A molecule with one active orbital sits between two electrodes and has to carry a steady current. The supply delivers up to 3 V in either polarity and wanders by ±0.2 V around its setting. The current must never drop below 90% of the largest value that this orbital can pass, 8.11 µA in either direction. Choose the polarity and the smallest sensible voltage.

The figure shows where the orbital's energy settles at each bias $V$ in a mean-field model at zero temperature. Here $\mu_L$ and $\mu_R$ are the energies up to which the electrodes are filled, and $\Gamma_L$ and $\Gamma_R$ measure how strongly each one is coupled to the orbital. Each electron added to the orbital raises its energy by $U=1$ eV.

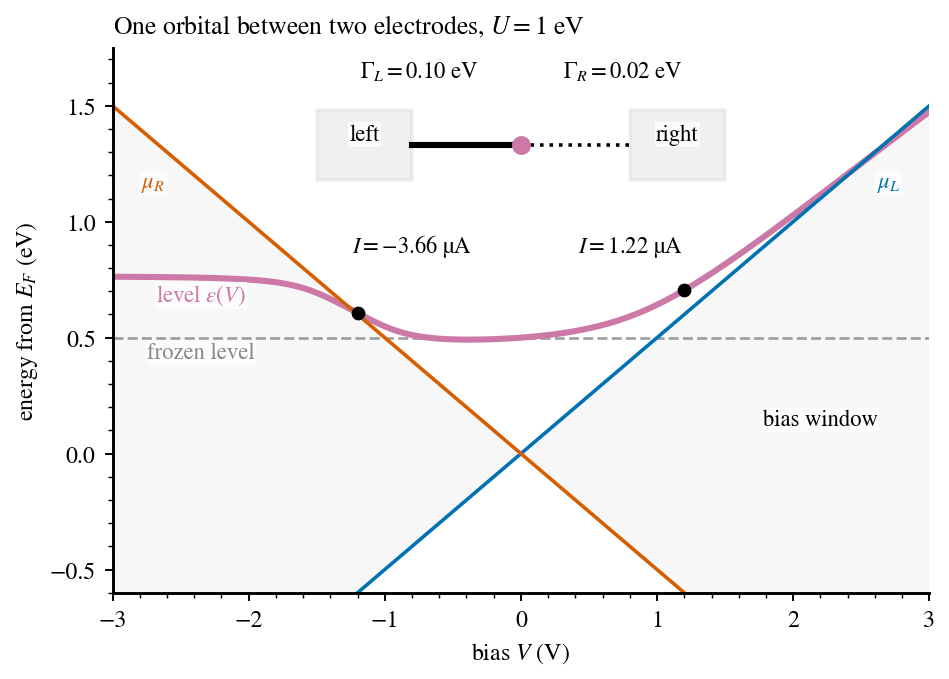

**Turn the need into a distance**

Current flows through the part of the resonance that lies inside the grey window. The resonance is a Lorentzian of full width $\Gamma=\Gamma_L+\Gamma_R=0.12$ eV, centred on the pink curve. If the upper edge of the window lies a distance $d$ above the centre, the fraction cut off is

$$\frac{1}{\pi}\arctan\frac{\Gamma}{2d}.$$

For $d=0.25$ eV this is 7.5%. The distant lower edge costs about 1% more, which leaves about 91%. So the pink curve must run at least 0.25 eV below the upper edge of the grey region.

**Try both sides**

On the right, the upper edge is the blue line. Follow it to $+3$ V and look for the gap. The pink curve has slipped just below the blue one, so the edge still cuts the resonance near its middle, and little more than half of the full current flows. Positive bias fails over the whole range of the supply.

On the left, the upper edge is the orange line, and here the gap opens steadily. Read the height at which the pink curve levels off, add 0.25 eV, and double the result, because $\mu_R$ rises by only half an eV per volt. The requirement is met from about $-2.0$ V onwards.

**Why the sides differ**

The orbital's energy depends on its charge, and its charge depends on its energy. The pink curve marks the one position at each bias where the two agree.

Test this at $+3$ V. Suppose the level had stayed on the dashed line, far below $\mu_L$. The strongly coupled left electrode would fill it to nearly $2\Gamma_L/\Gamma=1.67$ electrons. At zero bias it holds 0.08, so the added charge would push it up by about 1.6 eV, to 2.1 eV. There it would be far above $\mu_L$ and almost empty, with nothing to hold it up. The only consistent place is in between, close to the blue line, where the level is partly filled. Raise $\mu_L$ a little and more charge enters, which lifts the level too. That is why the two curves climb almost together. The level can pull well clear only when its filling is nearly complete, and $\mu_L$ doesn't reach 2.1 eV until 4.2 V.

At negative bias, electrons enter through the weak contact and leave through the strong one. The filling then stops near $2\Gamma_R/\Gamma=0.33$ electrons, and the upward push stops at about $0.33-0.08=0.25$ eV. Add that to the dashed line and compare with the plateau: once the charge has stopped growing, the level stops running away from the edge.

**The choice**

Set the supply to **−2.3 V**.

- **Nominal setting:** the orange edge is 0.15 eV higher than at $-2.0$ V, while the pink curve has hardly moved. The gap is about 0.4 eV, and about 94% of the full current flows, or 7.6 µA against the required 7.3 µA.
- **Worst case:** at $-2.1$ V the gap is still about 0.3 eV, and the current is about 7.5 µA.
- **Margin:** the setting lies 0.3 V beyond the $-2.0$ V limit. The supply's wandering can use up 0.2 V, which leaves 0.1 V in reserve.

This choice holds within the mean-field model. With $U$ about eight times $\Gamma$, a real orbital would be in the Coulomb-blockade regime, where its energy doesn't rise smoothly with a fractional charge, so the voltage would have to be worked out again with a theory that includes this.